Houston's formula for nsnp levels: limits and scales

1. The model

Take one s and one p electron, with angular momenta in units of ħ. Exchange puts ¹P at +G and ³P at −G. The p electron adds the spin–orbit term ζ l·s, and G and ζ are positive energies. Other configurations and other magnetic interactions are left out.

Within the triplet, s acts as S/2, so the term becomes (ζ/2) L·S, with L·S = 1, −1, −2 for J = 2, 1, 0. Hence

E(³P₂) = −G + ζ/2
E(³P₀) = −G − ζ

For J = 1 the diagonal elements are −G − ζ/2 (triplet) and G (singlet).

Predict: what is the coupling c between them?

At G = 0 the J = 1 energies are those of j = 3/2 and j = 1/2, namely ζ/2 and −ζ. Their product, −ζ²/2, equals the determinant −c². With a suitable choice of phase, c = ζ/√2. Define

P = G + ζ/4, Q = √(P² + ζ²/2)

Then E± = −ζ/4 ± Q, and the mixing angle obeys tan 2θ = √2 ζ/(2G + ζ/2), with 0 < 2θ < π/2.

2. The intensity ratio

Let the lower level of both lines be a pure ¹S₀ state, and let ¹P and ³P share one set of radial functions. The electric dipole operator leaves spin unchanged, so the singlet parts alone contribute: amplitude −sin θ in the lower J = 1 state and cos θ in the upper. The line-strength ratio, intercombination to resonance, is

r = tan²θ = (ζ²/2)/(P + Q)²

3. Dimensional analysis

Predict: what happens to r if G and ζ both double?

Nothing: r is dimensionless and depends on x = ζ/G alone, while every energy doubles. Small ζ at fixed G and large G at fixed ζ are therefore the same limit of r.

4. Small ζ, or large G

Here P + Q = 2G + ζ/2 + O(ζ²/G), so

r = (x²/8)(1 − x/2 + …)
E₊ = G + ζ²/(4G) + …
E₋ = −G − ζ/2 − ζ²/(4G) + …

To leading order, doubling ζ multiplies r by 4, and doubling G divides it by 4.

5. Large ζ, or small G

Predict: does r grow without bound?

No. Expanding the root gives Q = 3ζ/4 + G/3 + …, so P + Q = ζ + 4G/3 + … and

r = 1/2 − (4/3)(G/ζ) + …
E₊ = ζ/2 + G/3 + …
E₋ = −ζ − G/3 + …

6. Crossovers

The leading forms x²/8 and 1/2 meet at ζ = 2G, where the full formula gives r = (√17 − 3)²/8 = 0.158. The leading energies of the upper J = 1 level, G and ζ/2, meet there too. Those of the lower level, −G and −ζ, meet at ζ = G.

The full ratio r stays below both of its leading forms, x²/8 and 1/2, and bends from one towards the other around ζ = 2G, where they meet. All three are plotted against x = ζ/G on logarithmic axes; no other parameter enters.

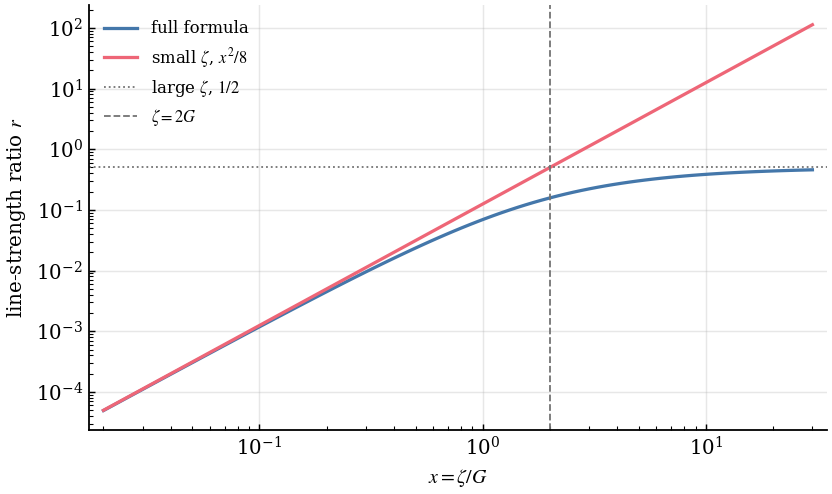

7. Numbers for a Mg 3s3p model

Use the assumed parameters G = 0.8 eV and ζ = 5 meV. The results belong to this model.

x = 0.00625
r, full formula: 4.868 × 10⁻⁶
r, leading term x²/8: 4.883 × 10⁻⁶
E(³P₂) − E(³P₁) = 5.0078 meV
E(³P₁) − E(³P₀) = 2.4922 meV

Predict: how far is the crossover of r?

At fixed G, ζ must grow by a factor 2G/ζ = 320, to 1.60 eV. At fixed ζ, G must fall by the same factor, to 2.50 meV.